# Product-to-seed mass ratio of a continuous granule bed

Silicon seeds enter a fluidised bed, grow by deposition from silane and leave as granules. The ratio wanted is the mass withdrawn per unit time divided by the seed mass fed per unit time.

## 1. Premises and conventions

**Granules**

- Seeds and granules are spheres. $L$ is the diameter. All seeds have diameter $L_0$.
- Seeds and deposit have the same density $\rho$, so a granule has mass $\frac{\pi}{6}\rho L^3$.
- $G=dL/d\theta$ is the growth rate of the **diameter**, with $\theta$ the time since the seed entered. The radius grows at $G/2$. $G>0$ is the same for all granules and constant in time.

**Bed**

- The bed is in a steady state. Seeds enter at the number rate $F$.
- The bed is well mixed and withdrawal is unselective: each granule has the same probability $k\,d\theta$ of leaving in the next interval $d\theta$, whatever its size or age.
- Granules neither break nor stick together, and no new ones form from the gas. Silicon joins a granule through the growth $G$ alone.
- Granule numbers are large enough to be treated as continuous. All rates are mean rates.

**Notation**

- $n(L)\,dL$ is the number of granules in the bed with diameter between $L$ and $L+dL$.
- $N$ is the total number of granules in the bed.
- $t$ is the mean residence time of a granule.
- $S$ and $P$ are the mass rates of seed feed and product. The result sought is $R=P/S$.
- The growth number is
$$a=\frac{Gt}{L_0},$$
the diameter gained in one mean residence time, in units of the seed diameter.

## 2. Residence time

Let $q(\theta)$ be the probability that a granule is still in the bed at age $\theta$. The withdrawal premise gives
$$\frac{dq}{d\theta}=-kq,\qquad q(0)=1\quad\Rightarrow\quad q=e^{-k\theta}.$$

The probability of leaving between $\theta$ and $\theta+d\theta$ is $k\,e^{-k\theta}d\theta$. The mean age at exit is therefore
$$t=\int_0^\infty \theta\,k\,e^{-k\theta}\,d\theta=\frac1k .$$

So $k=1/t$. Residence times are spread exponentially about their mean, and this spread enters the mass ratio below.

## 3. Size distribution in the bed

**Balance over a size interval.** Take diameters from $L$ to $L+\Delta L$, with $L>L_0$. Per unit time:

- $G\,n(L)$ granules grow into the interval;
- $G\,n(L+\Delta L)$ granules grow out of it;
- $\frac1t\int_L^{L+\Delta L}n\,dL'$ granules are withdrawn from it.

In the steady state the number in the interval is constant:
$$G\,n(L)-G\,n(L+\Delta L)-\frac1t\int_L^{L+\Delta L}n(L')\,dL'=0 .$$

Divide by $\Delta L$ and let $\Delta L\to0$:
$$G\,\frac{dn}{dL}=-\frac{n}{t}.$$

**Condition at the seed size.** No granule is smaller than $L_0$, since seeds enter at $L_0$, diameters increase and nothing breaks. For the interval from $L_0$ to $L_0+\Delta L$ the inflow is the seed feed:
$$F-G\,n(L_0+\Delta L)-\frac1t\int_{L_0}^{L_0+\Delta L}n(L')\,dL'=0 .$$

As $\Delta L\to0$ the integral vanishes, and
$$G\,n(L_0^+)=F .$$

**Solution.** The first-order equation with this starting value gives
$$n(L)=\frac{F}{G}\,\exp\!\left(-\frac{L-L_0}{Gt}\right),\qquad L>L_0 .$$

**Number check.** Integration over all sizes gives
$$N=\int_{L_0}^\infty n\,dL=Ft .$$
The number withdrawn per unit time is $N/t=F$: one granule leaves for each seed that enters.

## 4. Product mass as an integral

The withdrawn number rate in $dL$ is $n\,dL/t$. Multiply by the mass of one granule and integrate:
$$P=\int_{L_0}^\infty\frac{\pi}{6}\rho L^3\,\frac{n(L)}{t}\,dL .$$

Introduce the scaled growth
$$x=\frac{L-L_0}{Gt},\qquad L=L_0(1+ax),\qquad dL=Gt\,dx .$$

Then
$$\frac{n\,dL}{t}=\frac1t\,\frac FG\,e^{-x}\,Gt\,dx=F\,e^{-x}dx,$$
and
$$P=F\,\frac{\pi}{6}\rho L_0^3\int_0^\infty(1+ax)^3e^{-x}\,dx .$$

The factor before the integral is the seed mass rate,
$$S=F\,\frac{\pi}{6}\rho L_0^3 .$$

Hence
$$R=\frac PS=\int_0^\infty(1+ax)^3e^{-x}\,dx .$$

The density and the seed number rate have cancelled.

## 5. Evaluation

Define the moments
$$m_j=\int_0^\infty(1+ax)^je^{-x}\,dx,\qquad m_0=1 .$$

Here $m_j$ is the number average of $(L/L_0)^j$ over the product. Integrate by parts for $j\ge1$:
$$m_j=\Big[-(1+ax)^je^{-x}\Big]_0^\infty+ja\int_0^\infty(1+ax)^{j-1}e^{-x}\,dx .$$

The bracket is zero at the upper end, where the exponential outweighs the power, and contributes $1$ from the lower end. So
$$m_j=1+ja\,m_{j-1}.$$

Step by step:
$$m_1=1+a,$$
$$m_2=1+2a(1+a)=1+2a+2a^2,$$
$$m_3=1+3a(1+2a+2a^2)=1+3a+6a^2+6a^3 .$$

Since $R=m_3$,
$$\boxed{\,R=1+3a+6a^2+6a^3,\qquad a=\frac{Gt}{L_0}\,}$$

## 6. Check by the deposited mass

The same ratio follows from the silicon deposited in the bed.

One granule gains mass at the rate
$$\frac{d}{d\theta}\left(\frac{\pi}{6}\rho L^3\right)=\frac{\pi}{2}\rho L^2G .$$

Sum over the bed, with $n\,dL=Ft\,e^{-x}dx$:
$$D=\int_{L_0}^\infty\frac{\pi}{2}\rho GL^2\,n\,dL=\frac{\pi}{2}\rho G\,Ft\,L_0^2\,m_2 .$$

Divide by $S$:
$$\frac DS=\frac{3Gt}{L_0}\,m_2=3a(1+2a+2a^2)=3a+6a^2+6a^3 .$$

In the steady state the mass leaving equals the mass entering plus the mass deposited, $P=S+D$. Thus $R=1+D/S$, in agreement with the boxed result.

## 7. Consequences

**Effect of the residence-time spread.** If each granule stayed exactly the time $t$, each would leave with diameter $L_0(1+a)$, and the ratio would be $(1+a)^3$. The difference is
$$R-(1+a)^3=3a^2+5a^3>0 .$$
The cube weights long-staying granules more than it discounts early-leaving ones. Cubing the mean product diameter therefore underestimates the product mass.

The mass ratio $R$ of the well-mixed bed is compared with the ratio $(1+a)^3$ for equal residence times, both plotted against the growth number $a$. The curves start together at $a=0$ and separate steadily; at $a=2$ the well-mixed bed gives 79 and equal residence times give 27.

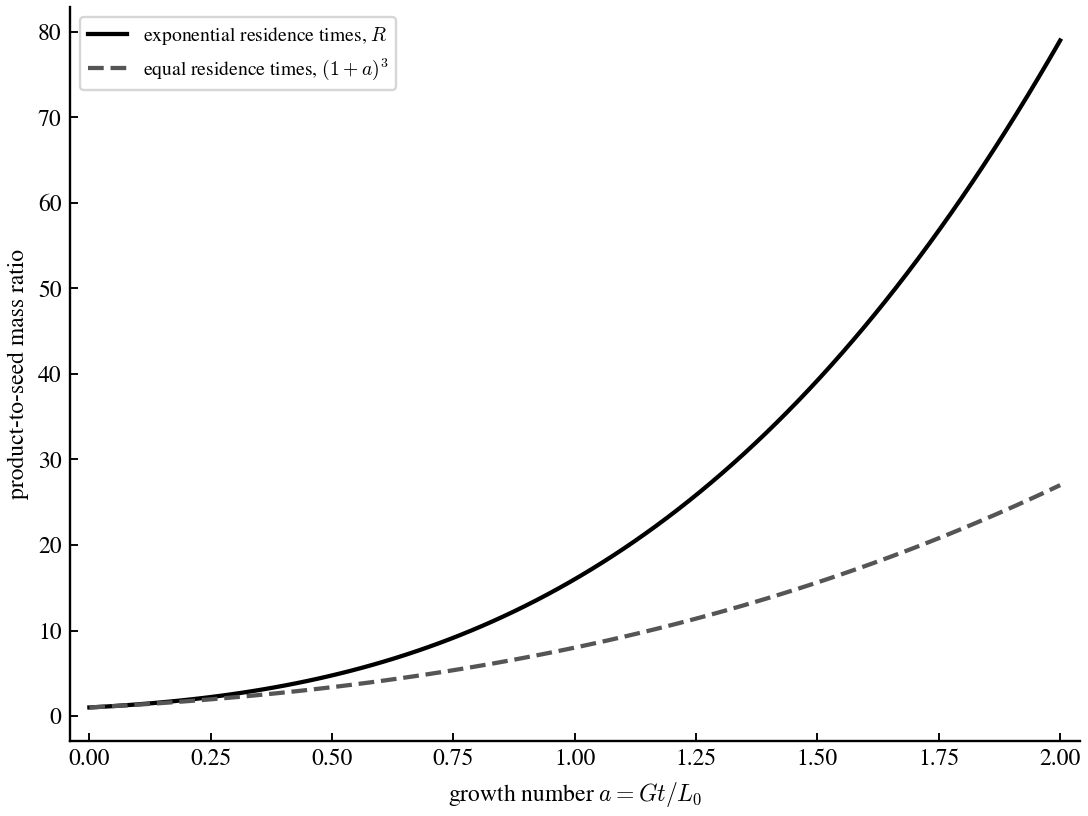

**Bed mass.** Withdrawal removes each size at the rate $n/t$, so the bed mass $M$ obeys
$$P=\frac Mt,\qquad M=Pt=RSt .$$
The mean residence time is bed mass over product rate. Bed mass over seed rate gives $Rt$ instead.

**Growth rate from plant readings.** The derivative
$$\frac{dR}{da}=3+12a+18a^2$$
is positive, and $R=1$ at $a=0$. Each $R>1$ thus belongs to one positive $a$. Readings of $P$, $S$, $M$ and $L_0$ give $R=P/S$, then $a$, then $G=aL_0P/M$.

**Sensitivity.** For a small relative change of $a$, the relative change of $R$ is that of $a$ multiplied by
$$\frac{d\ln R}{d\ln a}=\frac{3a+12a^2+18a^3}{R}=3-\frac{3+6a+6a^2}{R}.$$
This local exponent is positive and stays below $3$. It approaches $3$ for large $a$.

**Mean diameters.** The number-mean product diameter is $L_0m_1=L_0(1+a)$. The mass-weighted mean has weight $L^3$:
$$\bar L_m=L_0\,\frac{m_4}{m_3},\qquad m_4=1+4a\,m_3=1+4a+12a^2+24a^3+24a^4 .$$

**Share above a size cut.** Let $L_c\ge L_0$ be a cut in diameter, with
$$b=\frac{L_c}{L_0},\qquad X=\frac{b-1}{a}.$$
The number share above the cut is $\int_X^\infty e^{-x}dx=e^{-X}$. For the mass share put $x=X+y$, so that $1+ax=b+ay$:
$$\int_X^\infty(1+ax)^3e^{-x}dx=e^{-X}\int_0^\infty(b+ay)^3e^{-y}dy .$$
Expand the cube and use $\int_0^\infty y^je^{-y}dy=j!$. The mass share is
$$w(L_c)=\frac{e^{-X}}{R}\left(b^3+3ab^2+6a^2b+6a^3\right).$$
At $L_c=L_0$ one has $b=1$ and $X=0$, and $w=1$ as required.

## 8. Impurity carried by the seeds

Let $c_S$, $c_D$ and $c_P$ be the impurity mass per silicon mass in seeds, deposit and product. Further premises: impurities enter the granules with seeds and deposit alone, none leaves them by evaporation, and $c_D$ is constant. Their mass and volume are left out of the silicon balance.

The impurity balance of the steady bed is
$$P\,c_P=S\,c_S+(P-S)\,c_D .$$

Division by $P$ gives
$$c_P=\frac{c_S}{R}+\left(1-\frac1R\right)c_D .$$

The seed content is diluted by the factor $R$.

**Seeds made from product.** Let part of the product be crushed to seeds of diameter $L_0$, treated as spheres, without loss of silicon. Crushing adds an impurity content $\delta$, so $c_S=c_P+\delta$. Insert this:
$$c_P\left(1-\frac1R\right)=\frac{\delta}{R}+\left(1-\frac1R\right)c_D .$$

Multiply by $R/(R-1)$, which is finite for $a>0$:
$$c_P=c_D+\frac{\delta}{R-1}.$$

The denominator is $R-1$ and not $R$, because the contamination returns with each pass through the crusher. The net output of this loop is $P-S=D$.

## 9. Numerical illustration: silane bed

**Data.** The seeds have $L_0=$ 0.3 mm and the growth number is $a=$ 1. The model bed has an assumed mean residence time $t=$ 1.5 × 10⁵ s and an assumed seed feed $S=$ 0.2 g/s. Crushing adds an assumed impurity content $\delta=$ 3 × 10⁻⁸ kg per kg of silicon. The size cut is set at $L_c=$ 1 mm.

**Mass ratio.** With $a=1$ the four terms are
$$R=1+3+6+6=16 .$$
One kilogram of seeds gives 16 kg of product, of which 15 kg is deposit. Equal residence times would give $(1+1)^3=8$, half the product mass.

**Growth rate.** From $G=aL_0/t$ the diameter grows at 2 nm/s and the radius at half this rate.

**Silane.** The deposition reaction is
$$\mathrm{SiH_4\rightarrow Si+2H_2},$$
with all hydrogen leaving as gas. Atomic masses of 28.085 amu for Si and 1.008 amu for H give the converted silane mass rate
$$W=D\,\frac{m_{\mathrm{Si}}+4m_{\mathrm H}}{m_{\mathrm{Si}}}.$$

| Quantity | Formula | Value |
|---|---|---|
| Product rate | $P=RS$ | 3.20 g/s |
| Deposition rate | $D=P-S$ | 3 g/s |
| Silane converted | $W$ | 3.43 g/s |
| Bed mass | $M=Pt$ | 480 kg |
| Number-mean diameter | $L_0(1+a)$ | 0.600 mm |
| Mass-weighted mean diameter | $L_0m_4/m_3$ | 1.22 mm |
| Number share above the cut | $e^{-X}$ | 9.70 % |
| Mass share above the cut | $w(L_c)$ | 58.4 % |
| Seed share of product mass | $1/R$ | 6.25 % |
| Impurity added in the seed loop | $\delta/(R-1)$ | 2.00 × 10⁻⁹ kg/kg |

Granules above the cut carry more than half the product mass, although they are fewer than one in ten by number. This is the exponential residence-time distribution weighted by the cube of the diameter.

The mass ratio and the shares follow from $L_0$, $a$ and $L_c$. The rates, the bed mass and the added impurity also depend on the assumed model values. For the stated silane bed the result is **$R=16$: sixteen kilograms of product per kilogram of seeds**.